# Steady leak into a well-mixed room: a two-state model

## Premises and conventions

- Room of fixed volume $V$, at constant pressure $p$ and uniform temperature $T$; ideal gas.
- From $t=0$, pure nitrogen leaks in at constant volume flow $G>0$. Make-up air enters at constant volume flow $Q>0$. Both flows are stated at the room's $p$ and $T$, and both gases enter at $T$.
- Well mixed: the outflow has the composition of the room.
- $x(t)$ is the volume fraction of **leaked** gas. Nitrogen that came in with air counts as air. Make-up air carries no leaked gas, and $x(0)=0$.

At fixed $p$, $V$, $T$ the total amount of gas $pV/(RT)$ is constant. Total inflow therefore equals total outflow, and the outflow is $Q+G$.

**Claim.**
$$x(t)=\frac{G}{Q+G}\left[1-e^{-kt}\right],\qquad k=\frac{Q+G}{V}.$$

## The smallest model: one slot, two states

Let one slot hold one parcel of gas. Its state is L (leaked) or A (air).

- Replacements arrive as a Poisson process of rate $k$.
- Each new parcel is L with probability $G/(Q+G)$ and A with probability $Q/(Q+G)$, independently of the past.

The rates of change of state follow:

- A → L: $k\,G/(Q+G)=G/V$
- L → A: $k\,Q/(Q+G)=Q/V$

With the column vector $P=(P_L,P_A)^T$,
$$\frac{dP}{dt}=MP,\qquad M=\frac{1}{V}\begin{pmatrix}-Q&G\\ Q&-G\end{pmatrix}.$$

Each column of $M$ sums to zero, so $P_L+P_A=1$ is kept.

## Closed solution

The characteristic polynomial is $\lambda(\lambda+k)$, so the eigenvalues are $0$ and $-k$. Multiplying out gives $M^2=-kM$, hence $M^n=(-k)^{n-1}M$ for $n\ge1$. The exponential series then sums to
$$e^{Mt}=\mathbb 1+\frac{1-e^{-kt}}{k}\,M.$$

Start in A, with $P(0)=(0,1)^T$. The upper right element of $e^{Mt}$ is the probability of L:
$$P_L(t)=\frac{G}{V}\,\frac{1-e^{-kt}}{k}=\frac{G}{Q+G}\left[1-e^{-kt}\right].$$

**Check by age.** The slot is in L at time $t$ if its latest replacement was a leak parcel. That parcel arrived a time $s$ ago, at rate $G/V$, and no replacement followed, with probability $e^{-ks}$:
$$P_L(t)=\int_0^t\frac GV\,e^{-ks}\,ds.$$
The integral gives the same function.

## Comparison with the room

**Balance.** The volume of leaked gas in the room is $Vx$. It gains $G$ and loses $(Q+G)x$ per unit time:
$$V\frac{dx}{dt}=G-(Q+G)x.$$
Inserting $P_A=1-P_L$ in the first row of the two-state equation gives
$$V\frac{dP_L}{dt}=-QP_L+G(1-P_L)=G-(Q+G)P_L.$$
Equation and initial value agree, so $x(t)=P_L(t)$ at all $t\ge0$. This proves the claim.

**Many slots.** Divide the room into $N$ slots of volume $V/N$. Parcels of this volume arrive as a Poisson process of total rate $N(Q+G)/V$, and each replaces the content of a slot chosen uniformly at random. Each slot is then hit at rate $k$, whatever $N$ is. Independent random choices split a Poisson process into independent ones, so the slots are independent. For the fraction $X_N$ of slots in L,
$$\langle X_N\rangle=x(t),\qquad \operatorname{var}X_N=\frac{x(1-x)}{N}.$$

One slot thus gives the mean for every $N$. As $N\to\infty$ the variance vanishes, and $X_N$ tends in mean square to the deterministic $x(t)$ of the room.

## Numbers

Model pump room: $V$ = 30 m³, $Q$ = 0.015 m³/s, $G$ = 0.01 m³/s, so $G/Q$ = 0.667.

- A → L rate $G/V$: 3.33 × 10⁻⁴ s⁻¹
- L → A rate $Q/V$: 5.00 × 10⁻⁴ s⁻¹
- time constant $\tau=1/k$: 1200 s
- steady value $G/(Q+G)$: 0.400

At $t$ = 900 s the one-slot model gives $P_L$ = 0.211 and $P_A$ = 0.789.

Two slots at the same time:

| slots in L | probability | value |
|---|---|---|
none | $(1-x)^2$ | 0.622 |
one | $2x(1-x)$ | 0.333 |
both | $x^2$ | 0.0445 |

The mean fraction is again 0.211; the variance is 0.0833, half the one-slot value.

## Why the outflow must contain $G$

Suppose the outflow is set to $Q$ while $G$ still enters. The balance becomes $V\,dx_Q/dt=G-Qx_Q$, with solution
$$x_Q(t)=\frac GQ\left[1-e^{-Qt/V}\right].$$

This contradicts constant pressure: inflow exceeds outflow by $G$. For $G>Q$ the steady value even exceeds 1, which no volume fraction can do.

The difference $D=x_Q-x$ obeys
$$\frac{dD}{dt}=-\frac QV D+\frac GV x,\qquad D(0)=0,$$
so
$$D(t)=\frac GV\int_0^t e^{-Q(t-s)/V}x(s)\,ds>0\quad(t>0).$$
The wrong outflow overstates the fraction at every $t>0$. Both curves start with slope $G/V$; their difference starts as $(Gt/V)^2/2$. In the steady state the ratio $x_Q/x$ is $1+G/Q$, here 1.67.

The curve for $x_Q$ climbs well past the level at which $x$ flattens out, although both leave the origin with the same slope. Plotted are the two fractions against time for the model pump room, with $V$ = 30 m³, $Q$ = 0.015 m³/s and $G$ = 0.01 m³/s held fixed; the horizontal lines mark the two steady values.

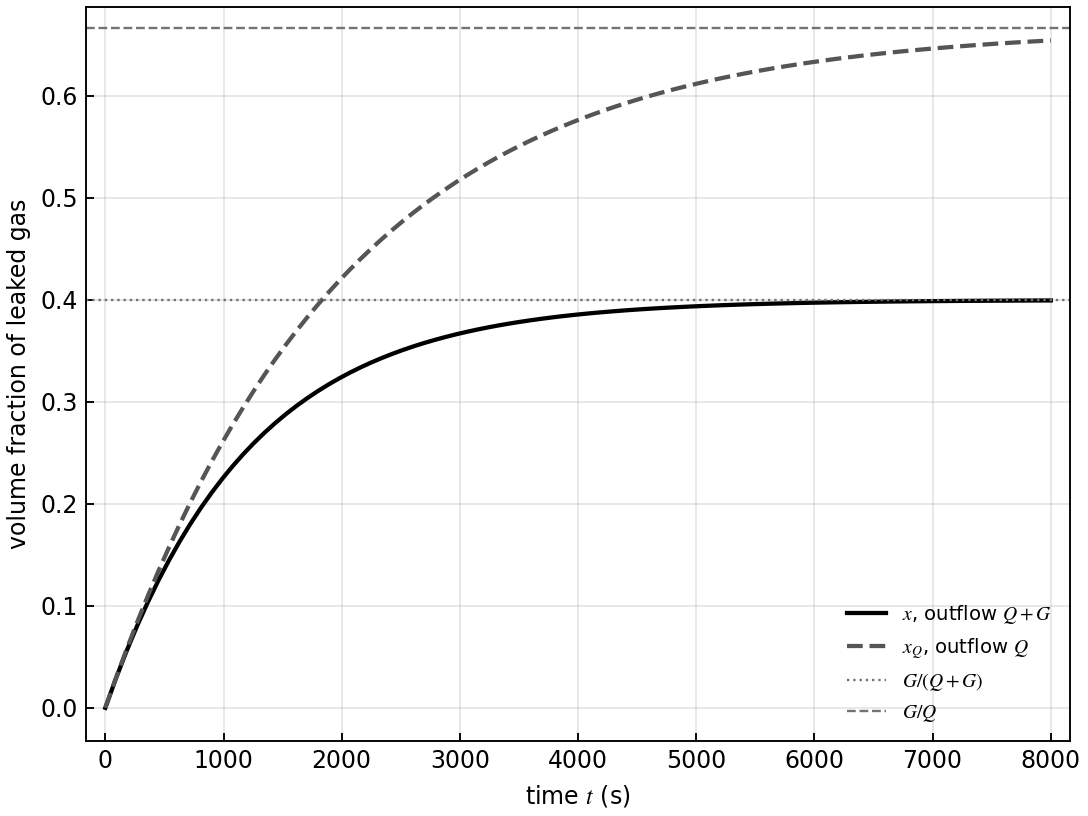

| $t$ | $t$ (s) | $x$ | $x_Q$ |
|---|---|---|---|
| $\tau/2$ | 600 | 0.157 | 0.173 |
| $\tau$ | 1200 | 0.253 | 0.301 |
| $2\tau$ | 2400 | 0.346 | 0.466 |
| $4\tau$ | 4800 | 0.393 | 0.606 |
| ∞ | ∞ | 0.400 | 0.667 |

## Reading the leak through oxygen

Treat air as a two-component mixture of oxygen and nitrogen, with an assumed oxygen fraction $y_0$ = 0.21, both in the make-up air and in the room at $t=0$. The leak brings no oxygen. The air share of the room is $1-x$, so the oxygen fraction is
$$y(t)=y_0\,[1-x(t)],$$
and the total nitrogen fraction is $1-y_0(1-x)$, which differs from $x$.

The steady oxygen fraction is $y_0Q/(Q+G)$, here 0.126. For a reading $y^*$ between this value and $y_0$, set $x^*=1-y^*/y_0$ and invert the build-up law:
$$t^*=-\frac{V}{Q+G}\ln\left[1-\frac{Q+G}{G}\,x^*\right].$$

For a made-up reading $y^*$ = 0.15, the model gives $x^*$ = 0.286 and $t^*$ = 1503 s after the leak began.